Filling an interface trap for phosphorus

An oxide-covered, phosphorus-doped silicon wafer is annealed in inert gas at 850 °C. Phosphorus diffuses to the interface and is trapped there. How does the trapped dose respond if the doping, the anneal time, the trap strength or the temperature is changed?

Model

The silicon fills x > 0 and starts with uniform phosphorus concentration C_b. The diffusivity D is constant and independent of concentration. The oxide is static and impermeable. The traps start empty, stay far from saturation and are in local equilibrium with the silicon beside them:

σ = H C_s

Here σ is the trapped dose per area, C_s is the concentration at x = 0 on the silicon side, and H is a length that measures trap strength. Every trapped atom arrives by diffusion, so dσ/dt = D ∂C/∂x at x = 0.

The result

Take the Laplace transform in time, with variable s. The bounded solution of the diffusion equation is

C̄ = C_b/s + A exp(−x√(s/D)).

Since σ(0) = 0, the interface balance reads H(C_b + sA) = −√(Ds) A, which gives

A = −C_b / [√s (√s + √D/H)].

The inverse transform of 1/[√s(√s + a)] is exp(a²t) erfc(a√t). With a = √D/H and u = √(Dt)/H, the dose is

σ(t) = H C_b f(u), f(u) = 1 − exp(u²) erfc(u).

An equivalent form shows the shape of f:

f(u) = (2/√π) ∫₀^∞ exp(−y²) [1 − exp(−2uy)] dy.

For each y > 0 the bracket rises with u and is concave. Hence f rises from 0 towards 1 and is concave, so that f(u) < f(2u) < 2f(u) for u > 0. Two limits follow:

Early, u → 0: f/u → 2/√π, so to leading order σ = 2C_b√(Dt/π).
Late, u → ∞: f → 1, so σ → H C_b.

Prediction by reasoning

1. Double C_b. The equations are linear, so the dose doubles at every time.

2. Quadruple t. This doubles u. The dose rises by the factor f(2u)/f(u), which lies between 1 and 2. It approaches 2 early, when supply by diffusion sets the dose, and 1 late, when the trap is near equilibrium with the bulk. Quadrupling D at fixed H has the same effect, because D and t enter as a product.

3. Double H. This halves u and doubles the late-time dose. The factor is 2f(u/2)/f(u), again between 1 and 2, but the order is reversed: it approaches 1 early and 2 late. In the early limit C_s is already near zero, so a stronger trap draws no more phosphorus to leading order.

4. Raise the temperature. Compare separate isothermal anneals with the same C_b. Let D increase by a factor g_D > 1, and let H change by a factor g_H < 1, as it does when trapping releases energy. The dose changes by the factor

g_H f(u√g_D/g_H) / f(u).

This factor tends to √g_D early and to g_H late. The hotter anneal therefore traps more at first and less in the end.

Prediction by calculation

The model system has these assumed parameters at 850 °C: D = 10⁻¹⁶ cm²/s, H = 10 nm and C_b = 10¹⁸ cm⁻³. After 3600 s, u = 0.600 and σ = 4.32 × 10¹¹ cm⁻².

Each change below starts from the original conditions. The factors multiply the original dose at starting times of 60 s, 3600 s and 360000 s, in that order.

Double C_b: 2, 2, 2
Quadruple t: 1.88, 1.44, 1.05
Double H: 1.03, 1.23, 1.81

For the fourth change, raise the temperature to 900 °C. Take an assumed activation energy E_D = 3.6 eV for D and an assumed trapping energy E_b = 0.5 eV, with D ∝ exp(−E_D/k_BT) and H ∝ exp(E_b/k_BT), where the absolute temperature T is the Celsius temperature plus 273.15 K. Then g_D = 4.88 and g_H = 0.802, and the dose factors are

Hotter anneal: 1.98, 1.30, 0.854

The first two factors are above 1 and the last is below 1. The two doses are equal at t = 2.87 × 10⁴ s, where u for the cooler anneal is 1.69.

The plot below shows the dose factors for all four changes against the starting time, with D = 10⁻¹⁶ cm²/s and H = 10 nm for the original anneal at 850 °C and the same assumed energies for the hotter one at 900 °C. As the starting time grows, the response to anneal time fades while the response to trap strength grows. The curve for the hotter anneal falls through 1 at t = 2.87 × 10⁴ s, beyond which the higher temperature lowers the dose.

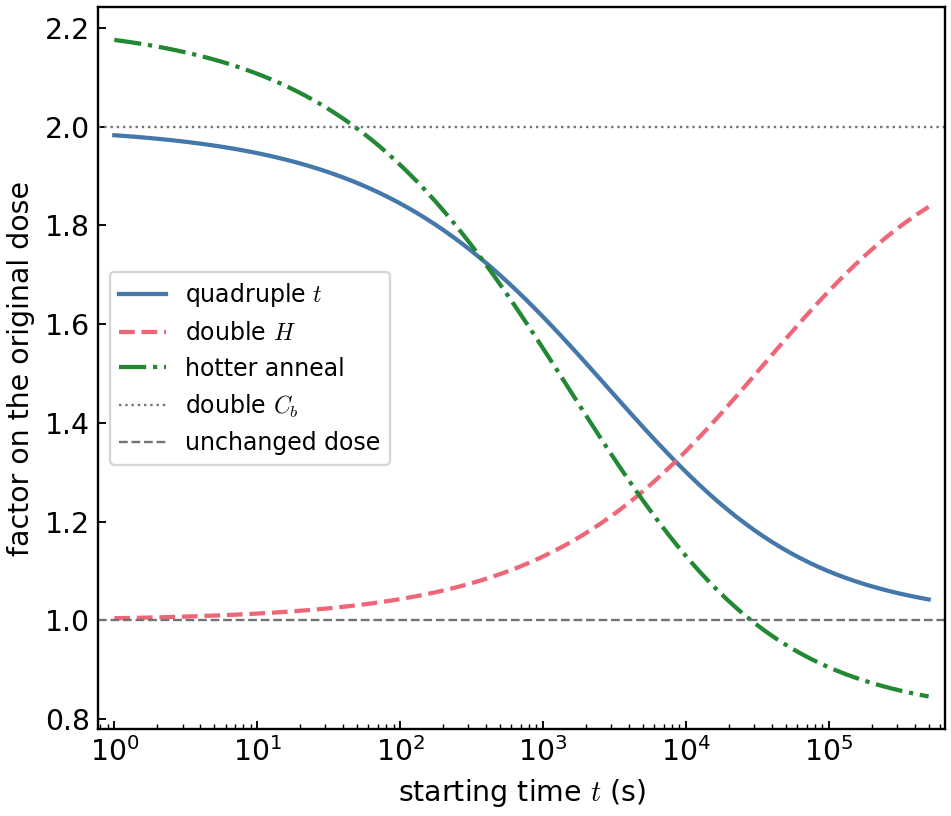

A combined change

Quadruple t and double H together. Now u is unchanged, so f is unchanged, while the prefactor H C_b doubles. The dose doubles, whatever the starting time.

Answer

More doping, more time and a stronger trap each raise the dose. Among the three starting times, the response to anneal time is largest at the shortest and the response to trap strength is largest at the longest. With the assumed energies, raising the temperature to 900 °C increases the dose in the two shorter anneals and lowers it in the longest one, because faster supply competes with weaker trapping.